# Configurational entropy of a soft torsion

At fixed moment of inertia, softening a torsion leaves its classical momentum distribution unchanged. Any entropy it gains comes from the angle $\theta$, and an angle offers only $2\pi$ of distinct configurations. The figure follows a model torsion with rotational constant $10^{-4}$ eV at 298 K, first as a harmonic oscillator, then in a cosine potential with the same curvature at its minimum.

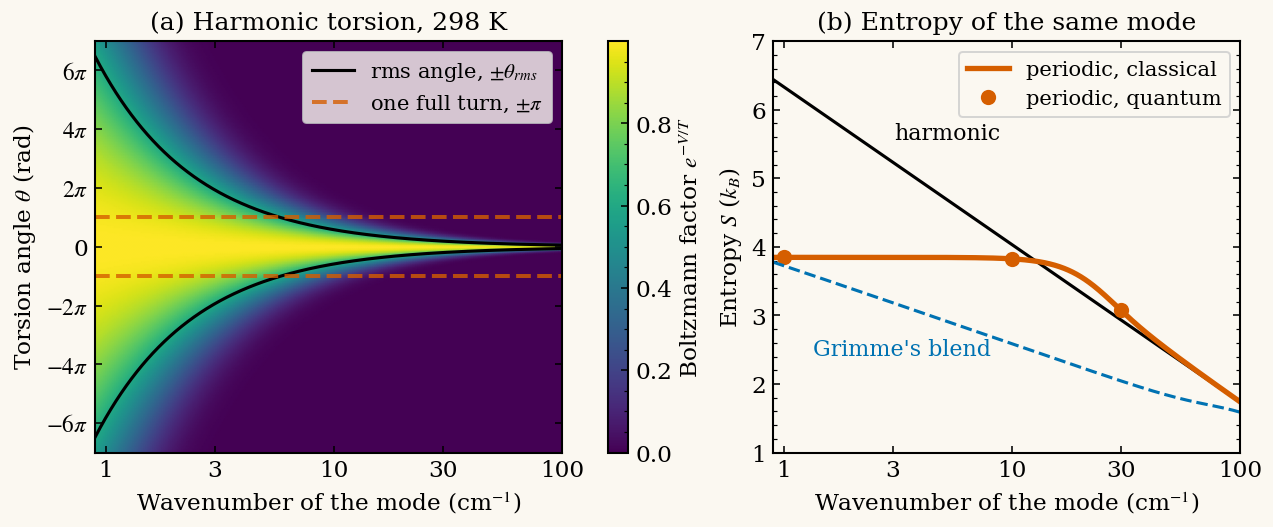

**The spread.** In panel (a), the black curves mark the harmonic rms angle, $\theta_{\rm rms}$, which grows as the inverse of the wavenumber. The dashed lines enclose one full turn. Towards the left, most of the bright region lies outside them, where the harmonic integral counts the same geometries again.

**The entropy of that spread.** A Gaussian distribution of angles has configurational entropy $\ln(\sqrt{2\pi e}\,\theta_{\rm rms})$, in units of $k_B$; a uniform distribution over the circle has $\ln 2\pi$. The harmonic excess over a free rotor of the same inertia is therefore

$$\Delta S=\ln\!\left(\theta_{\rm rms}\sqrt{\frac{e}{2\pi}}\right).$$

At 1 cm⁻¹ the upper black curve stands just below $6\pi$, which gives $\Delta S\approx2.5$. Panel (b) shows this excess as the vertical distance between the black line and the orange plateau.

**The crossover.** The excess vanishes at $\theta_{\rm rms}=\sqrt{2\pi/e}\approx1.52$ rad, about half of $\pi$. Find the wavenumber at which the upper black curve in (a) is halfway between zero and the dashed line, then look there in (b): the harmonic line is meeting the orange curve. The actual crossing lies slightly to the right of the estimate, because the orange curve has already begun to leave its plateau.

Beyond the crossing the order reverses. The cosine well is softer than its parabola, so the torsion spreads further than the harmonic model allows and has more entropy, until confinement near the minimum brings the curves together. The orange points, obtained by summing quantum levels, follow the classical curve throughout, so quantization is not what shapes the plateau or the bend.

**The inertia.** The blue curve is Grimme's interpolation between harmonic and free-rotor entropies. Over the left half of (b) it is almost purely a rotor entropy, yet it has no plateau. Compare its fall from 1 to 10 cm⁻¹ with that of the black line: it is half as large. A rotor's entropy varies as $\tfrac12\ln I$, and here the assigned inertia $I$ is almost inversely proportional to the wavenumber. The slope thus records a changing inertia, whereas the orange plateau belongs to one fixed rotor. Near 1 cm⁻¹ the two approach each other because the assigned inertia happens to come close to that of this torsion; a torsion with another inertia would have its plateau at another height.